Appendix: Response of the melting limit and the transfer-limited life in capacitive hot switching

1. Premises and result

A microswitch closes while a cable of capacitance C, charged to the voltage V, lies across its open contacts. The cable is treated as a lumped capacitance. It is recharged while the switch is open, and no source feeds it from first touch until the switch opens again. The discharge is the sole source of heat for the contacts. Both contacts consist of the same metal and have returned to the start temperature T₀ before each closure.

The energy available in one closure is the stored energy

E = CV²/2.

Let d_m be the mass density of the solid metal, c its specific heat, taken as constant, T_m its melting temperature and L_f its latent heat of fusion per unit mass. Volumes of melted and transferred metal are stated as volumes of solid with density d_m. To melt a volume v, the metal must first be heated by ΔT = T_m − T₀ and then supplied with the latent heat. This takes the energy hv, with

h = d_m (cΔT + L_f).

Heat that flows into metal that stays solid, or that raises the melt above T_m, adds to this demand. Hence hv ≤ E, and the melted volume per closure is at most

v_max = CV² / [2 d_m (cΔT + L_f)].

Let at most a fraction f of the melted volume be added to a deposit in each cycle, and let the switch fail when the deposit reaches the critical volume v_c. After N cycles the deposit is at most N f v_max. Failure therefore requires N ≥ N_min, with

N_min = v_c / (f v_max) = 2 v_c d_m (cΔT + L_f) / (f C V²).

N_min is a lower limit on the life under these premises. The responses below are responses of the two limits, v_max and N_min.

2. Reference case

The cable has C = 50 pF and V = 10 V, and the contacts start at T₀ = 300 K. The contact metal is a model metal with these assumed parameters: d_m = 20000 kg/m³, c = 150 J/(kg K), T_m = 2000 K and L_f = 100000 J/kg. The transfer fraction f = 0.001 and the critical volume v_c = 1 µm³ are assumed as well. All numerical lives below belong to this model.

The stored energy is E = 2.50 nJ, and melting takes h = 7.10 × 10⁹ J/m³. This gives

v_max = 0.352 µm³ and N_min = 2840 cycles.

3. Question

Starting from the reference case each time, one condition is changed, while f, v_c and the metal stay the same. In which direction does N_min move, and by how much?

(a) The cable voltage is lowered from 10 V to 5 V.
(b) The cable is shortened, so that its capacitance falls from 50 pF to 20 pF.
(c) The contact resistance R, constant during the discharge, is doubled.
(d) A resistor R_s = 45 Ω is placed between cable and contact. The contact resistance may vary during the discharge, but it stays at or below an assumed ceiling R_m = 5 Ω.
(e) The switch no longer closes the cable onto itself. It connects the cable to an uncharged capacitor C_L = 50 pF, which shares the cable's return conductor. Before each closure the cable is recharged and the capacitor emptied through paths that bypass the contact.
(f) The contacts start at 500 K instead of 300 K.

4. Prediction by reasoning

Two questions settle each case. How much energy can reach the contact? How much energy does each unit of melted volume demand? A smaller supply lengthens the minimum life, and a smaller demand shortens it.

(a) Lowering the voltage reduces both the stored charge and the mean voltage through which that charge falls. Each is halved, so the energy drops to one quarter. N_min rises fourfold.

(b) At fixed voltage, a smaller capacitance holds proportionally less charge, and the charge falls through the same mean voltage. The energy follows C to the first power. N_min rises by the inverse of the capacitance ratio.

(c) A larger contact resistance lowers the initial current but prolongs the discharge. The cable still gives up the same energy, and the contact is still the sole place where it is dissipated. Neither limit moves.

(d) The added resistor carries the same current as the contact and takes a share of the heat. Since R_s is larger than R_m, more than half of the dissipated energy falls in the resistor. N_min must rise by more than a factor of two. The contrast with (c) lies in where the resistance sits: resistance inside the contact leaves the heat there, and resistance outside removes part of it.

(e) The total capacitance in the circuit grows, which might suggest more melting. But the charge cannot vanish: it spreads over both capacitors and leaves energy stored in them. Less energy is released than in the reference case, so N_min rises. For equal capacitors the voltage settles at V/2 on twice the capacitance, which retains half the initial energy. The factor is two.

(f) The supply is unchanged, but warmer metal needs less heat to reach T_m. N_min falls. The latent heat must still be paid in full, so the relative fall of N_min is smaller than the relative fall of ΔT.

5. Calculation

For small changes of C, V and ΔT, the logarithm of N_min gives

δN_min/N_min = −δC/C − 2 δV/V + s δΔT/ΔT, with s = cΔT/(cΔT + L_f).

In the reference case s = 0.718. Finite changes are calculated from the full result.

(a) Since N_min ∝ 1/V², the factor is (10/5)² = 4.0, and N_min = 11360 cycles. The small-change formula would give δN_min/N_min = 1 for δV/V = −1/2, hence a factor of 2. Halving the voltage is too large a step for it.

How does the error of the small-change formula grow as the cable voltage is lowered? The plot compares its factor for N_min with that of the full result, with C = 50 pF, T₀ = 300 K, the metal, f and v_c held fixed. The curves touch at the reference voltage of 10 V and separate ever faster below it, until at 5 V the formula gives only half the full factor.

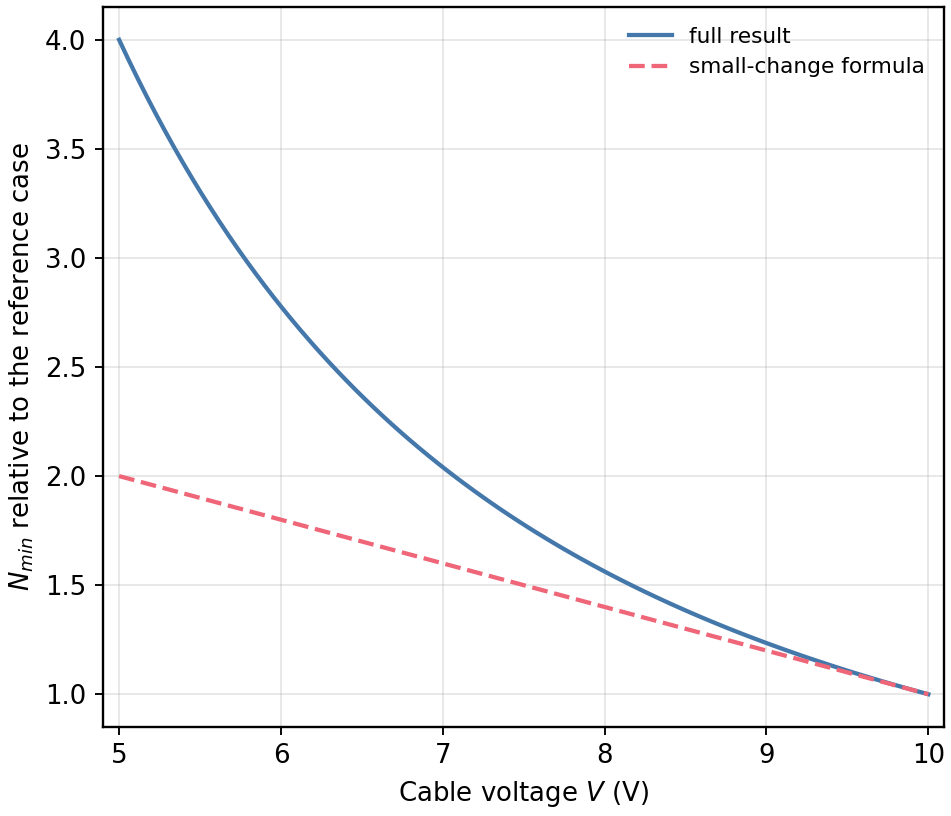

(b) Since N_min ∝ 1/C, the factor is 50/20 = 2.5, and N_min = 7100 cycles.

(c) With constant R the current is i(t) = (V/R) exp[−t/(RC)]. The heat released in the contact is

∫₀^∞ i²R dt = (V²/R) ∫₀^∞ exp[−2t/(RC)] dt = (V²/R)(RC/2) = CV²/2.

Doubling R halves the initial power V²/R and doubles the decay time RC/2 of the power. Their product stays the same, and N_min remains 2840 cycles.

(d) Let R_c(t) be the contact resistance at time t. The contact receives the fraction R_c/(R_c + R_s) of the power dissipated in the two resistances. The derivative of this fraction with respect to R_c is R_s/(R_c + R_s)², which is positive. The fraction is therefore largest at the ceiling R_m. Since the total dissipated energy is at most CV²/2, the contact receives at most

E_c = [R_m/(R_m + R_s)] CV²/2.

The limit on the melted volume falls to the fraction R_m/(R_m + R_s) of its reference value. The factor for N_min is (R_m + R_s)/R_m = 10, and N_min = 28400 cycles.

(e) When the charge q has passed through the contact, the energy stored in the two capacitors is

U(q) = (CV − q)²/(2C) + q²/(2C_L).

Its derivative, −(CV − q)/C + q/C_L, vanishes at q = C C_L V/(C + C_L), where both capacitors have the voltage CV/(C + C_L). The second derivative 1/C + 1/C_L is positive, so this is the minimum of U. The energy released is at most

U(0) − U_min = CV²/2 − C²V²/[2(C + C_L)] = [C C_L/(C + C_L)] V²/2.

The series combination of the two capacitances thus replaces C. The factor for N_min is (C + C_L)/C_L = 2.0, and N_min = 5680 cycles. As C_L grows without limit, the factor tends to 1 and the reference result returns.

(f) The temperature rise falls from 1700 K to 1500 K, a relative fall of 11.8 %. N_min is linear in ΔT, so the small-change formula also holds for this finite step:

δN_min/N_min = −s (500 K − 300 K)/ΔT.

N_min falls by 8.45 %, to 2600 cycles. The limit on the melted volume rises by 9.23 %. The two percentages differ because v_max and N_min are reciprocal to each other at fixed f and v_c.

6. Comparison of the responses

Case: v_max in µm³; N_min in cycles
Reference: 0.352; 2840
(a) lower voltage: 0.0880; 11360
(b) shorter cable: 0.141; 7100
(c) doubled contact resistance: 0.352; 2840
(d) series resistor: 0.0352; 28400
(e) uncharged capacitor as load: 0.176; 5680
(f) warmer contacts: 0.385; 2600

Among these changes, the series resistor raises the minimum life most, and the higher start temperature is the one that lowers it.

The loss in (f) can be offset by the voltage. Let h′ be the energy per melted volume at the higher start temperature. Equal v_max requires V′²/h′ = V²/h, hence

V′ = V √(h′/h) = 9.57 V.

A voltage reduction of 4.32 % restores the reference value of N_min. This percentage is smaller than the loss of 8.45 % in life, because the voltage enters the stored energy as its square.